\section*{Problem}

A direct-current glow in nitrogen nitrides a titanium contact film. The film forms the face of a flat cathode of area $S=100\,\mathrm{cm^2}$, and the pressure is $p=3\,\mathrm{Torr}$. The discharge is treated as a model system with the following assumed parameters:
\begin{itemize}
\item ionisation coefficient $\alpha=Ap\,e^{-Bp/E}$ with assumed $A=10\,\mathrm{cm^{-1}\,Torr^{-1}}$ and $B=300\,\mathrm{V\,cm^{-1}\,Torr^{-1}}$;
\item assumed electron yield per arriving ion $\gamma=0.05$;
\item assumed ion mobility $\mu=500\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$ at the stated pressure, independent of the field and inversely proportional to $p$.
\end{itemize}
The gas temperature is uniform and does not change with current or pressure. The discharge covers the whole cathode uniformly, and the full electrode voltage $V$ drops across the cathode fall, a layer of thickness $d$.

\begin{enumerate}
\item[(a)] Find the normal voltage $V_n$, thickness $d_n$ and current density $J_n$, defined at the minimum of $V$ as a function of $pd$.
\item[(b)] Derive the curve of $v=V/V_n$ against $j=J/J_n$ for $j\ge 1$, the abnormal glow.
\item[(c)] The supply delivers $I=0.5\,\mathrm{A}$. Find the voltage, the thickness of the fall and the electrical power.
\item[(d)] Find the differential resistance at this point, and the first-order voltage change when the current rises by $10\,\mathrm{mA}$.
\item[(e)] The voltage is then raised to $400\,\mathrm{V}$ at the original pressure. Find the current.
\item[(f)] The current is returned to $0.5\,\mathrm{A}$ and the pressure is lowered to $2\,\mathrm{Torr}$. Find the new voltage and thickness.
\item[(g)] Find the form of $v(j)$ as $j\to\infty$, and the value of $j$ at which this form gives $0.9$ of the model voltage.
\end{enumerate}

\section*{Solution}

\subsection*{Conventions}

The coordinate $x$ runs from the cathode at $x=0$ to the edge of the fall at $x=d$. The symbol $E$ denotes the magnitude of the field, which points towards the cathode. Current densities are also magnitudes. The number $e$ is the base of natural logarithms.

\subsection*{Step 1: the condition for a self-sustained fall}

Electrons leave the cathode with current density $J_e(0)=\gamma J_i(0)$, where $J_i(0)$ is the ion current density that arrives there. The total is therefore
\begin{equation}
J=J_e(0)+J_i(0)=J_e(0)\left(1+\frac1\gamma\right).
\end{equation}
On the way through the fall the electron current grows as $dJ_e/dx=\alpha J_e$. The mean-field premise evaluates $\alpha$ at the mean field $V/d$, so $\alpha$ is constant across the fall and $J_e(d)=J_e(0)e^{\alpha d}$. No ions are taken to enter from the glow, so electrons carry the whole current at $x=d$, and $J_e(d)=J$. Hence
\begin{equation}
\alpha d=L,\qquad L=\ln\left(1+\frac1\gamma\right).
\end{equation}
For the assumed yield, $L=3.04$.

Inserting $\alpha=Ap\,e^{-Bpd/V}$ and taking the logarithm gives
\begin{equation}
V=\frac{B\,pd}{\ln(A\,pd/L)},\qquad A\,pd>L.
\end{equation}
The derivative with respect to $pd$ is
\begin{equation}
\frac{dV}{d(pd)}=B\,\frac{\ln(A\,pd/L)-1}{[\ln(A\,pd/L)]^2}.
\end{equation}
It changes from negative to positive at $A\,pd=eL$. The minimum is thus at
\begin{equation}
(pd)_n=\frac{eL}{A},\qquad V_n=\frac{eBL}{A}.
\end{equation}

\subsection*{Step 2: the current density}

The current follows from the space charge. The field is taken to fall linearly to zero at the edge of the layer:
\begin{equation}
E(x)=E_c\left(1-\frac{x}{d}\right).
\end{equation}
Its integral across the layer must equal $V$, so $E_cd/2=V$. The cathode field $E_c$ is thus twice the mean field $V/d$ used for $\alpha$. Poisson's equation, $dE/dx=-\rho/\varepsilon_0$ with the present sign convention, gives the charge density
\begin{equation}
\rho=\frac{\varepsilon_0E_c}{d}=\frac{2\varepsilon_0V}{d^2}.
\end{equation}
At the cathode this charge is assigned to ions, which drift at speed $\mu E_c$. Their current density is $J_i(0)=\rho\mu E_c$. Adding the emitted electrons multiplies it by $1+\gamma$:
\begin{equation}
J=4(1+\gamma)\,\varepsilon_0\mu\,\frac{V^2}{d^3}.
\end{equation}
The units are $(\mathrm{A\,s\,V^{-1}\,m^{-1}})(\mathrm{m^2\,V^{-1}\,s^{-1}})(\mathrm{V^2\,m^{-3}})=\mathrm{A\,m^{-2}}$, as required.

\subsection*{Part (a): the normal point}

The normal voltage is
\begin{equation}
V_n=\frac{e\,(300\,\mathrm{V\,cm^{-1}\,Torr^{-1}})(3.04)}{10\,\mathrm{cm^{-1}\,Torr^{-1}}}=248\,\mathrm{V}.
\end{equation}
The corresponding product is $(pd)_n=0.828\,\mathrm{Torr\,cm}$. Division by $p=3\,\mathrm{Torr}$ gives $d_n=2.76\,\mathrm{mm}$. The current density at this point is
\begin{equation}
J_n=4(1+\gamma)\,\varepsilon_0\mu\,\frac{V_n^2}{d_n^3}=0.546\,\mathrm{mA\,cm^{-2}}.
\end{equation}
On the full cathode area it corresponds to a current $I_n=J_nS=54.6\,\mathrm{mA}$. The current in part (c) is larger than $I_n$, so that operating point has $j>1$ and lies on the abnormal branch.

\subsection*{Part (b): the universal curve}

Define $s=pd/(pd)_n$. Since $A(pd)_n/L=e$, the logarithm in the voltage formula becomes $\ln(es)=1+\ln s$. Division by $V_n$ then gives
\begin{equation}
v=\frac{s}{1+\ln s}.
\end{equation}
At fixed pressure $s=d/d_n$, and the current formula gives $j=v^2/s^3$. Therefore
\begin{equation}
j=\frac{1}{s(1+\ln s)^2},\qquad \frac1e<s\le1.
\end{equation}
The parameters $A$, $B$, $\gamma$, $\mu$ and $p$ have dropped out. They enter through the scales $V_n$, $d_n$ and $J_n$. This is the sense in which the curve is universal within the model.

For a given current it is convenient to eliminate $s$. Let
\begin{equation}
w=1+\ln s,\qquad 0<w\le1.
\end{equation}
Then $s=e^{w-1}$, and the two relations become
\begin{equation}
v=\frac{e^{w-1}}{w},\qquad j=\frac{e^{1-w}}{w^2}.
\end{equation}
The voltage formula of Step 1 reads $V=Bpd/w$, so $w=Bp/(V/d)$. The variable $w$ is thus the field scale $Bp$ divided by the mean field. It equals 1 at the normal point and decreases as the mean field rises.

Rearranging the second relation gives $w^2e^w=e/j$. Half of the positive square root is
\begin{equation}
\frac w2\,e^{w/2}=\frac12\sqrt{\frac ej}.
\end{equation}
The principal Lambert function $W_0$ satisfies $W_0(z)e^{W_0(z)}=z$ with $W_0\ge-1$. Hence
\begin{equation}
\frac{w(j)}{2}=W_0\left(\frac12\sqrt{\frac ej}\right),\qquad v(j)=\frac{e^{w(j)-1}}{w(j)}.
\end{equation}

The slope of the curve on logarithmic axes follows from
\begin{equation}
\frac{d\ln v}{dw}=-\frac{1-w}{w},\qquad \frac{d\ln j}{dw}=-\frac{2+w}{w}.
\end{equation}
Their quotient is
\begin{equation}
\frac{d\ln v}{d\ln j}=\frac{1-w}{2+w}.
\end{equation}
It is zero at the normal point and positive for $0<w<1$. The voltage therefore rises with current along the whole abnormal branch. The following values come from these formulas; the last column is the large-current form derived in part (g).

\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $s$ & $v$ & $e^{-3/2}j^{1/2}$\\
\hline
1 & 1 & 1 & 0.223\\
4 & 0.676 & 1.11 & 0.446\\
16 & 0.520 & 1.50 & 0.893\\
64 & 0.444 & 2.37 & 1.79\\
256 & 0.406 & 4.14 & 3.57\\
\hline
\end{tabular}
\end{center}

\subsection*{Part (c): voltage at the set current}

The current density is
\begin{equation}
J=\frac IS=\frac{0.5\,\mathrm{A}}{100\,\mathrm{cm^2}}=5\,\mathrm{mA\,cm^{-2}}.
\end{equation}
Division by $J_n$ gives $j=9.16$. The Lambert formula gives $w=0.438$, and then $s=e^{w-1}=0.570$ and $v=1.30$. In physical units,
\begin{align}
V&=vV_n=323\,\mathrm{V},\\
d&=sd_n=1.57\,\mathrm{mm}.
\end{align}
The electrical power is $VI=162\,\mathrm{W}$.

The ionisation balance provides a check that does not use the scaled curve. The mean field is $V/d=2060\,\mathrm{V\,cm^{-1}}$, for which the ionisation coefficient is $\alpha=19.4\,\mathrm{cm^{-1}}$. Multiplication by the thickness gives $\alpha d=3.04$, the value of $L$ found in Step 1.

\subsection*{Part (d): differential resistance}

At fixed pressure and area, $V$ is proportional to $v$ and $I$ is proportional to $j$. The logarithmic slope therefore gives
\begin{equation}
R_d=\frac{dV}{dI}=\frac VI\,\frac{1-w}{2+w}.
\end{equation}
With $V/I=647\,\Omega$ and the value of $w$ from part (c), $R_d=149\,\Omega$. A current rise $\Delta I=10\,\mathrm{mA}$ changes the voltage to first order by
\begin{equation}
\Delta V=R_d\,\Delta I=1.49\,\mathrm{V}.
\end{equation}
The ratio $V/I$ would overestimate this change by the factor $(2+w)/(1-w)=4.34$.

\subsection*{Part (e): current at the raised voltage}

Here $v$ is known and $j$ is sought. The relation $v=e^{w-1}/w$ can be written as
\begin{equation}
(-w)e^{-w}=-\frac1{ev}.
\end{equation}
On the abnormal branch $-w\ge-1$, which selects the principal Lambert function:
\begin{equation}
w=-W_0\left(-\frac1{ev}\right).
\end{equation}
The voltage ratio is $v=400\,\mathrm{V}/V_n=1.61$. It gives $w=0.312$, and $j=e^{1-w}/w^2=20.5$. The current is
\begin{equation}
I=jJ_nS=1.12\,\mathrm{A}.
\end{equation}
The voltage has risen by a factor $1.24$ from part (c), while the current has risen by a factor $2.23$. The electrical power is now $447\,\mathrm{W}$.

\subsection*{Part (f): the effect of pressure}

The minimum fixes $V_n$ and $(pd)_n$ independently of pressure. Thus $d_n\propto1/p$, and the stated mobility law gives $\mu\propto1/p$. The formula for $J_n$ then yields
\begin{equation}
J_n\propto\frac{\mu}{d_n^3}\propto p^2.
\end{equation}
At $2\,\mathrm{Torr}$ the scale is $J_n=0.243\,\mathrm{mA\,cm^{-2}}$. The current density is that of part (c), so the ratio becomes $j=20.6$. The same universal curve gives $w=0.311$, $s=0.502$ and $v=1.61$. With the new scale $d_n=(pd)_n/p=4.14\,\mathrm{mm}$, the results are
\begin{align}
V&=401\,\mathrm{V},\\
d&=2.08\,\mathrm{mm}.
\end{align}
Lowering the pressure at fixed current raises $j$, and hence the voltage. The scaled thickness $s$ decreases, but $d_n$ increases by a larger factor, so the fall becomes thicker in this example.

\subsection*{Part (g): the large-current form}

As $j\to\infty$, the relation $w^2e^w=e/j$ requires $w\to0$. Then $s=e^{w-1}\to1/e$, or $pd\to L/A$. In this limit $\alpha$ tends to its ceiling $Ap$, and the condition $\alpha d=L$ fixes the remaining thickness.

For the voltage, start from $v^2=js^3$ and insert $s=e^{w-1}$:
\begin{equation}
v=e^{-3/2}j^{1/2}\,e^{3w/2}.
\end{equation}
Since $w\to0$, the leading form is
\begin{equation}
v\sim e^{-3/2}j^{1/2}.
\end{equation}
The sign $\sim$ means that the ratio of the two sides tends to 1. Their difference does not vanish. Substituting $j^{1/2}=e^{(1-w)/2}/w$ gives
\begin{equation}
v-e^{-3/2}j^{1/2}=\frac{e^w-e^{-w/2}}{e\,w}\longrightarrow\frac{3}{2e}.
\end{equation}

The leading form divided by the model voltage is $e^{-3w/2}$. Setting this ratio to $0.9$ gives
\begin{equation}
w=-\frac23\ln(0.9)=0.0702,\qquad j=\frac{e^{1-w}}{w^2}=514.
\end{equation}
At the operating point of part (c) the ratio is $0.519$. The leading form would give $168\,\mathrm{V}$ there instead of $323\,\mathrm{V}$, so the full curve is needed for that calculation.

The scaled current density $j$ is varied along the abnormal branch, and the model voltage $v$ is plotted with its leading form on logarithmic axes; no other parameter enters these two curves. The model curve starts flat at the normal point, and the leading form approaches it from below as $j$ grows. The vertical lines mark the operating point of part (c), $j=9.16$, and the value $j=514$ at which the leading form reaches 0.9 of the model voltage.

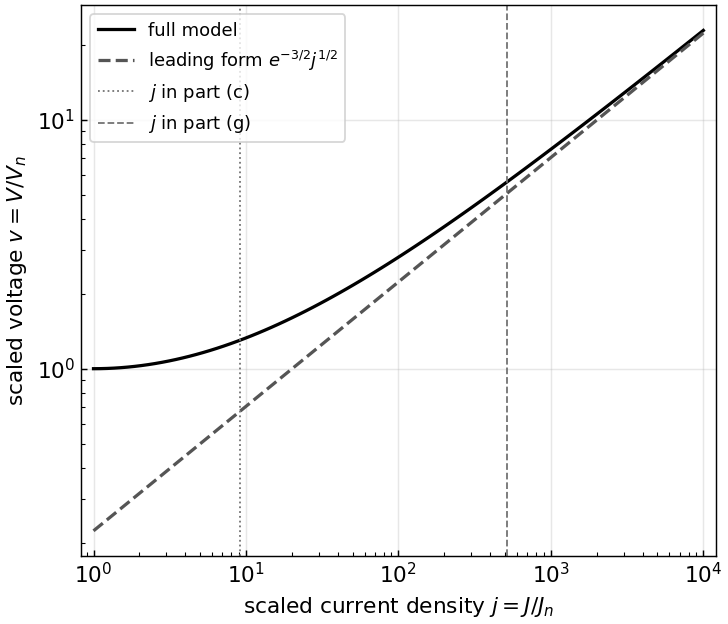

\subsection*{Results}

For the assumed parameters, the model gives $323\,\mathrm{V}$ across a fall of $1.57\,\mathrm{mm}$ at $0.5\,\mathrm{A}$ and $3\,\mathrm{Torr}$. The differential resistance is $149\,\Omega$. Raising the voltage to $400\,\mathrm{V}$ at this pressure gives $1.12\,\mathrm{A}$. Lowering the pressure to $2\,\mathrm{Torr}$ at the original current gives $401\,\mathrm{V}$.